# Moisture limit for turning silica into silicon oxynitride in ammonia

**Student:** My silica sits in hot ammonia, and I want silicon oxynitride, $\mathrm{Si_2N_2O}$. Why should I care about water in the gas?

**Lecturer:** Water is a product of the conversion, so its pressure helps to decide which way the reaction runs. We can turn that into a limit. These are the premises:

- The gases are ideal. The gas $i$ has the partial pressure $p_i$ and the chemical potential $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/p_0)$, where $p_0$ is the standard pressure.
- The solids are bulk phases without interface energy, and their chemical potentials do not depend on pressure.
- A pure solid has activity 1.
- Temperature $T$ and total pressure $P$ are held fixed.

I write $p_a$ for the ammonia pressure and $p_w$ for the water pressure.

## Problem 1: The reaction and its driving force

Balance the reaction of $\mathrm{SiO_2}$ with $\mathrm{NH_3}$ to $\mathrm{Si_2N_2O}$ and $\mathrm{H_2O}$. Then find the change of Gibbs energy per mole of reaction as written, for pure solids.

### Solution

**Lecturer:** Start with unknown coefficients:

$$k\,\mathrm{SiO_2}+l\,\mathrm{NH_3}\to m\,\mathrm{Si_2N_2O}+n\,\mathrm{H_2O}.$$

Silicon requires $k=2m$ and nitrogen requires $l=2m$. Hydrogen requires $3l=2n$, so $n=3m$.

**Student:** You have fixed everything without oxygen. What if oxygen disagrees?

**Lecturer:** Its balance is $2k=m+n$. With the values just found, both sides equal $4m$. Setting $m=1$ gives

$$2\,\mathrm{SiO_2}+2\,\mathrm{NH_3}\to\mathrm{Si_2N_2O}+3\,\mathrm{H_2O}.$$

Two moles of gas become three. Now let the reaction advance by $d\xi$. The amounts change by $dn_i=\nu_i\,d\xi$, with $\nu_i$ positive for products and negative for reactants. Hence

$$\Delta_rG=\left(\frac{\partial G}{\partial\xi}\right)_{T,P}=\sum_i\nu_i\mu_i.$$

**Student:** The partial pressures change while the reaction advances. Where are the derivatives of the logarithms?

**Lecturer:** They cancel. Since $G=\sum_i n_i\mu_i$, the terms you miss add up to $\sum_i n_i\,d\mu_i$. The pure solids contribute nothing to it. For the gases, $p_i=x_iP$ with mole fraction $x_i$ and total gas amount $n_g$, so

$$\sum_i n_i\,d\mu_i=RT\sum_i n_i\frac{dx_i}{x_i}=RT\,n_g\sum_i dx_i=0,$$

because the mole fractions add up to 1. The sum includes any gas that takes no part in the reaction.

**Student:** Then I can insert the chemical potentials directly?

**Lecturer:** Yes. With $\Delta G^\circ=\sum_i\nu_i\mu_i^\circ$ the result is

$$\Delta_rG=\Delta G^\circ+RT\ln Q,\qquad Q=\frac{(p_w/p_0)^3}{(p_a/p_0)^2}=\frac{p_w^3}{p_0\,p_a^2}.$$

One power of $p_0$ survives because the reaction makes one extra mole of gas.

## Problem 2: The moisture limit

Define $K=\exp(-\Delta G^\circ/RT)$. Find the water pressures at which pure silica can turn into pure oxynitride by this reaction. Show that the limit does not depend on the choice of $p_0$.

### Solution

**Lecturer:** At fixed $T$ and $P$, a spontaneous step lowers $G$. The forward reaction therefore needs $\Delta_rG<0$. Since $\Delta G^\circ=-RT\ln K$,

$$\Delta_rG=RT\ln\frac{Q}{K}<0\quad\Longleftrightarrow\quad Q<K.$$

Insert $Q$, multiply by the positive quantity $p_0p_a^2$ and take the cube root, which preserves the order:

$$\boxed{\,p_w<p_w^*=\left(K\,p_0\,p_a^2\right)^{1/3}\,}$$

**Student:** There is a standard pressure in your limit. If I choose another one, does my furnace obey a different limit?

**Lecturer:** No, because $K$ changes with it. Move the standard pressure from $p_0$ to $p_0'$. Each gas then has

$$\mu_i^{\circ\prime}=\mu_i^\circ+RT\ln\frac{p_0'}{p_0}.$$

The coefficients of the gases add up to $3-2=1$, so $\Delta G^\circ$ grows by $RT\ln(p_0'/p_0)$. Therefore

$$K'=K\frac{p_0}{p_0'},\qquad K'p_0'=Kp_0.$$

The product $Kp_0$ in the limit stays the same. What you must not do is combine a $K$ from one standard pressure with the $p_0$ of another.

**Student:** Suppose my gas has twice the water pressure. Can I make up for it with twice the ammonia pressure?

**Lecturer:** Twice is too little. The limit grows as $p_a^{2/3}$, so doubling $p_a$ raises it by a factor of 1.59. To double the limit you need $2^{3/2}$ times the ammonia pressure, a factor of 2.83.

**Student:** And if I am below the limit, do I get my oxynitride?

**Lecturer:** You get permission. No rate entered the derivation, so the inequality is necessary for the conversion and says nothing about its duration. At $p_w=p_w^*$ the two solids coexist in equilibrium with the gas. Above it, $\Delta_rG>0$, and the reverse reaction is the one that lowers $G$.

## Problem 3: What the word "bulk" does

Let the oxynitride component be dissolved in the silica with activity $a$, relative to pure $\mathrm{Si_2N_2O}$. Take the activity of the silica as 1. Which values of $a$ can the reaction reach at a water pressure $p_w=r\,p_w^*$?

### Solution

**Student:** Before you start: if $r$ exceeds 1, the answer must be that no nitrogen enters, mustn't it?

**Lecturer:** Let the activity decide. The chemical potential of the oxynitride is now $\mu^\circ+RT\ln a$, and its coefficient is 1. The driving force becomes

$$\Delta_rG=\Delta G^\circ+RT\ln\frac{a\,p_w^3}{p_0\,p_a^2}.$$

It is negative if

$$a<\frac{K\,p_0\,p_a^2}{p_w^3}=\left(\frac{p_w^*}{p_w}\right)^3=\frac{1}{r^3}.$$

At twice the limiting water pressure, the reaction can still raise $a$ as far as $1/8$.

**Student:** So the limit is not a ban on nitrogen.

**Lecturer:** It is a ban on making pure $\mathrm{Si_2N_2O}$ by this reaction, which means $a=1$. For $r>1$ the bound lies below 1, and a dilute solution remains allowed. For $r<1$ the bound lies above 1, so the gas can drive the formation of the separate pure phase.

**Student:** Can I read $1/8$ as a nitrogen concentration?

**Lecturer:** Not from these premises. Activity becomes concentration through a model of the solid solution, and we have not chosen one.

## Problem 4: Ammonia that falls apart

The gas at the silica came from ammonia and water vapour. A fraction $\alpha$ of the ammonia, with $0\le\alpha<1$, has dissociated by $2\,\mathrm{NH_3}\to\mathrm{N_2}+3\,\mathrm{H_2}$. Express the limit through the mole fraction $x$ of water in the gas at the silica.

### Solution

**Student:** At atmospheric pressure I would put $p_a=P$ and be done.

**Lecturer:** The water takes a share of $P$, and so do nitrogen and hydrogen. Count from one mole of ammonia. There remain $1-\alpha$ moles of $\mathrm{NH_3}$, joined by $\alpha/2$ moles of $\mathrm{N_2}$ and $3\alpha/2$ moles of $\mathrm{H_2}$. Without the water that makes $1+\alpha$ moles. The part of the pressure not held by water is $(1-x)P$, so

$$p_w=xP,\qquad p_a=(1-x)\,b\,P,\qquad b=\frac{1-\alpha}{1+\alpha}.$$

Put both into $p_w^3<Kp_0p_a^2$ and divide by $(1-x)^2P^3$:

$$\frac{x^3}{(1-x)^2}<\frac{K\,p_0}{P}\,b^2.$$

**Student:** Now $x$ stands in two places. How do I know that this is one limit and not several allowed windows?

**Lecturer:** Differentiate the left side:

$$\frac{d}{dx}\,\frac{x^3}{(1-x)^2}=\frac{x^2(3-x)}{(1-x)^3}>0\qquad(0<x<1).$$

It rises steadily from zero to infinity. It therefore meets the right side once, at a value $x^*$, and the condition is $x<x^*$. Since $b$ falls as $\alpha$ grows, dissociation lowers $x^*$.

**Student:** But the fragments are nitrogen and hydrogen. Couldn't they make the oxynitride themselves and get round your limit?

**Lecturer:** Write that route as

$$2\,\mathrm{SiO_2}+\mathrm{N_2}+3\,\mathrm{H_2}\to\mathrm{Si_2N_2O}+3\,\mathrm{H_2O}.$$

It is the sum of ammonia synthesis, $\mathrm{N_2}+3\,\mathrm{H_2}\to2\,\mathrm{NH_3}$, and our reaction. Its driving force is therefore

$$\Delta_rG_{\text{fragments}}=\Delta_rG+\Delta_rG_{\text{synthesis}}.$$

While ammonia is still dissociating on balance, its dissociation lowers $G$, so $\Delta_rG_{\text{synthesis}}>0$. At dissociation equilibrium it is zero. In both cases, if $\Delta_rG\ge0$ forbids the ammonia route, the fragment route is forbidden too.

**Student:** Would a higher total pressure help?

**Lecturer:** That depends on what you hold fixed. At fixed $\alpha$, the right side of the condition falls as $1/P$, so the tolerated mole fraction $x^*$ falls. In terms of the water pressure, the boundary reads

$$p_w^3=K\,p_0\,b^2\,(P-p_w)^2.$$

A larger $P$ raises the right side at each $p_w<P$, so the tolerated water pressure rises.

## Problem 5: The water the reaction makes itself

A vessel at constant $T$ and $P$ holds silica and dry ammonia that does not dissociate. How many moles of ammonia are needed per mole of silica if all the silica is to become oxynitride?

### Solution

**Student:** The equation has two moles of each. One mole of ammonia per mole of silica, surely?

**Lecturer:** That settles the atoms. The driving force asks for more, because the water stays in the vessel. Let a fraction $y$ of the ammonia react. Per mole of ammonia supplied, there are then $1-y$ moles of ammonia and $3y/2$ moles of water, together $1+y/2$. The water fraction is

$$x=\frac{3y/2}{1+y/2}=\frac{3y}{2+y}.$$

Solve for $y$:

$$x(2+y)=3y\quad\Longrightarrow\quad y=\frac{2x}{3-x}.$$

**Student:** And the reaction stops when $x$ reaches the $x^*$ of Problem 4?

**Lecturer:** Yes, with $b=1$, provided that silica is left. The water fraction $x$ rises with $y$, so the dry gas starts below the limit and climbs towards it. The largest fraction of ammonia that can react is $y^*=2x^*/(3-x^*)$. Each mole of ammonia that reacts consumes one mole of silica. With $N_a$ moles of ammonia and $N_s$ moles of silica, complete conversion therefore needs

$$\frac{N_a}{N_s}\ge\frac{1}{y^*}=\frac{3-x^*}{2x^*}.$$

At equality, the last silica disappears just as the gas reaches equilibrium.

**Student:** So dry ammonia at the start does not guarantee a dry process.

**Lecturer:** Right. The $p_w$ in the limit is the pressure at the silica, and it includes the water released there.

## Problem 6: Atmospheric ammonia annealing

A silica film is annealed at 1000 °C under a total pressure of 101325 Pa. The standard pressure is 100000 Pa. The gas at the film has a water mole fraction of 0.02. Take an assumed $\Delta G^\circ$ of 70 kJ/mol for the reaction as written. Decide whether bulk oxynitride can form in two cases:

- **Fresh gas:** none of the ammonia has dissociated.
- **Cracked gas:** an assumed fraction $\alpha$ of 0.9 has dissociated.

Find the largest tolerated water fraction in each case, and the ammonia demand of Problem 5.

### Solution

**Lecturer:** The Celsius scale has its zero at 273.15 K, so the temperature is 1273.15 K. The model's equilibrium constant is

$K=\exp(-\Delta G^\circ/RT)=$ 0.00134.

For each case, compute $p_a=(1-x)bP$ and then $p_w^*=(Kp_0p_a^2)^{1/3}$. The actual water pressure is $xP$. The last row solves the equation of Problem 4 for $x^*$.

| Quantity | Fresh gas | Cracked gas |
|---|---|---|
| $b$ | 1 | 0.0526 |
| $p_a$ in Pa | 9.93 × 10⁴ | 5230 |
| limit $p_w^*$ in Pa | 1.10 × 10⁴ | 1540 |
| actual $p_w$ in Pa | 2030 | 2030 |
| $\Delta_rG$ in kJ/mol | −53.7 | 8.67 |
| tolerated fraction $x^*$ | 0.102 | 0.0153 |

In the fresh gas the water pressure lies below the limit, so bulk oxynitride can form. In the cracked gas it lies above the limit, and the conversion to bulk oxynitride is forbidden.

**Student:** The same temperature, the same total pressure and the same moisture, yet opposite answers?

**Lecturer:** The ammonia pressure differs, and it enters the limit. You can also ask where the answer flips. Set the condition of Problem 4 to equality at the given $x$:

$$b_c=\sqrt{\frac{P\,x^3}{K\,p_0\,(1-x)^2}},\qquad \alpha_c=\frac{1-b_c}{1+b_c}.$$

The second formula is $b=(1-\alpha)/(1+\alpha)$ solved for $\alpha$. In this model, $\alpha_c$ is 0.853. Below that dissociated fraction the conversion is allowed, and above it the conversion is forbidden.

The tolerated water fraction $x^*$ falls as more of the ammonia dissociates, and at $\alpha_c$ it drops below the water fraction of 0.02 in the gas at the film. The curve shows $x^*$ against $\alpha$ at 1000 °C and a total pressure of 101325 Pa, with the assumed $\Delta G^\circ$ of 70 kJ/mol.

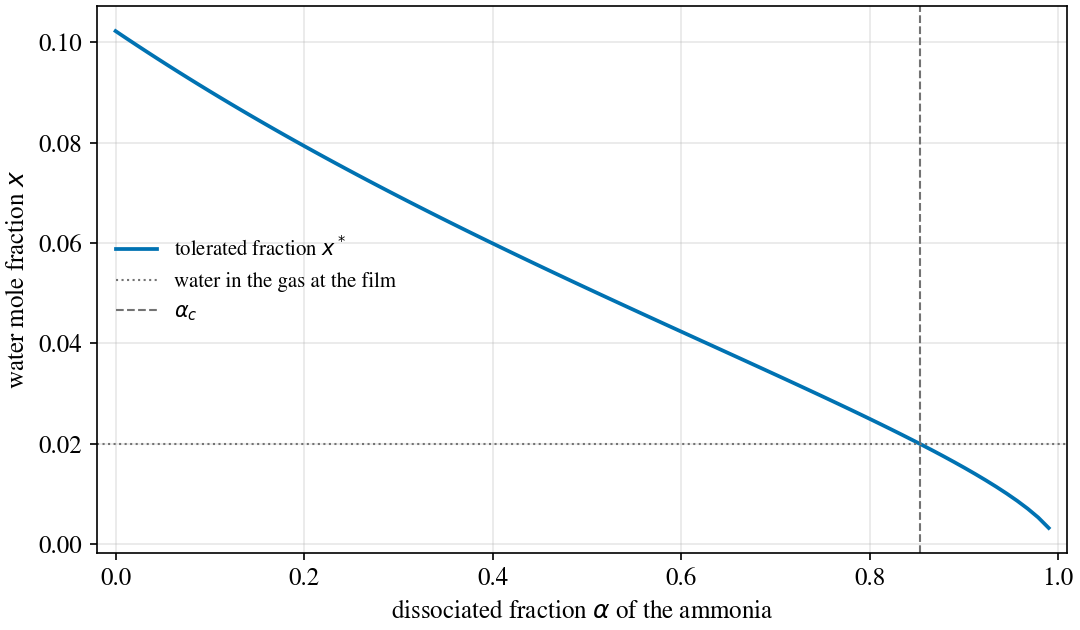

**Student:** Your $\Delta G^\circ$ is assumed. Why should I trust the verdict?

**Lecturer:** Trust it as the verdict of the model, and look at how far the assumption can move. The conversion is allowed as long as $\Delta G^\circ<-RT\ln Q$, and $Q$ contains pressures alone. For the fresh gas this threshold is 124 kJ/mol. For the cracked gas it is 61.3 kJ/mol. The assumed value lies between the two, which is why the answers differ. A value below both thresholds would allow the conversion in both gases, and a value above both would forbid it in both.

**Student:** And the vessel with dry ammonia?

**Lecturer:** Use the fresh-gas value of $x^*$ in Problem 5. At most 7.06 % of the ammonia can react. Complete conversion needs at least 14.2 moles of ammonia per mole of silica, if none of it dissociates.

**Student:** So for the film I take the ammonia and water pressures at its surface, compute $(Kp_0p_a^2)^{1/3}$, and compare.

**Lecturer:** Yes, with $K$ taken at the film's temperature and for the same $p_0$. For the stated moisture, the model then permits bulk oxynitride in fresh ammonia and rules it out in the cracked gas.